In 1954 Karplus and Luttinger traced the anomalous Hall effect of ferromagnets to a sideways velocity that electrons in a band acquire in an electric field. Today that velocity is written with the Berry curvature, and its sum over occupied states gives a Hall conductivity without any applied magnetic field. For a pocket in two dimensions, the magnitude of this share is

$$|\sigma_{xy}|=\frac{e^2}{h}\,\frac{|\Phi|}{2\pi},$$

where $\Phi$ is the Berry flux inside the Fermi contour. The map below, for a gapped Dirac band with an added quadratic dispersion and round model parameters, lets you find $\Phi$ by counting.

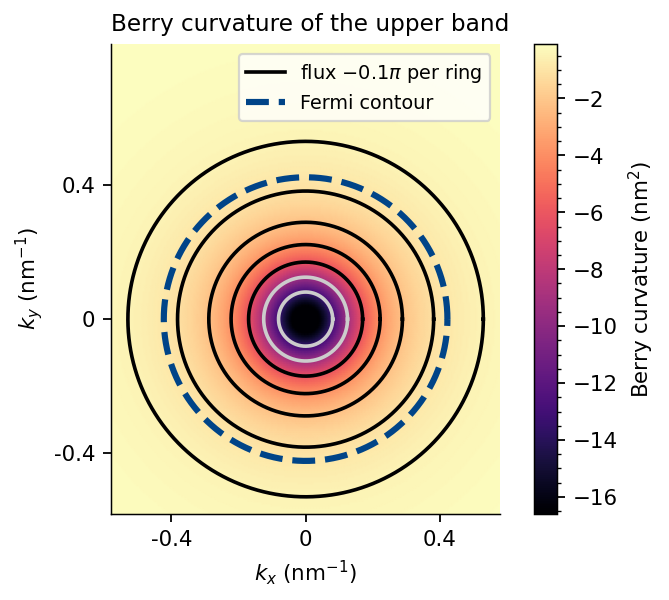

Start at the dark centre and count the solid rings inside the dashed contour, including the two grey ones. Each closes off another $-0.1\pi$ of flux.

A narrow strip remains between the last counted ring, at about $0.38\ \mathrm{nm}^{-1}$, and the dashed line, at about $0.42\ \mathrm{nm}^{-1}$. Its area is $\pi(0.42^2-0.38^2)\approx0.10\ \mathrm{nm}^{-2}$. The colour there corresponds to roughly $-1\ \mathrm{nm}^2$, so the strip adds about $-0.1$ rad, or $-0.03\pi$. Add this to your count and divide the magnitude by $2\pi$: the pocket's share should come out a little below one third of $e^2/h$.

The ring spacing also tells you what doping would buy. Moving the Fermi contour out to the outermost ring, near $0.53\ \mathrm{nm}^{-1}$, would raise the number of electrons in the pocket by a factor $(0.53/0.42)^2\approx1.6$. The flux would grow by only about a tenth, because the new electrons occupy the pale region.

A measured Hall conductivity also contains the filled band below and effects of scattering. In a crystal with time-reversal symmetry, a partner pocket with opposite curvature cancels the total, which is why the effect was found in magnets.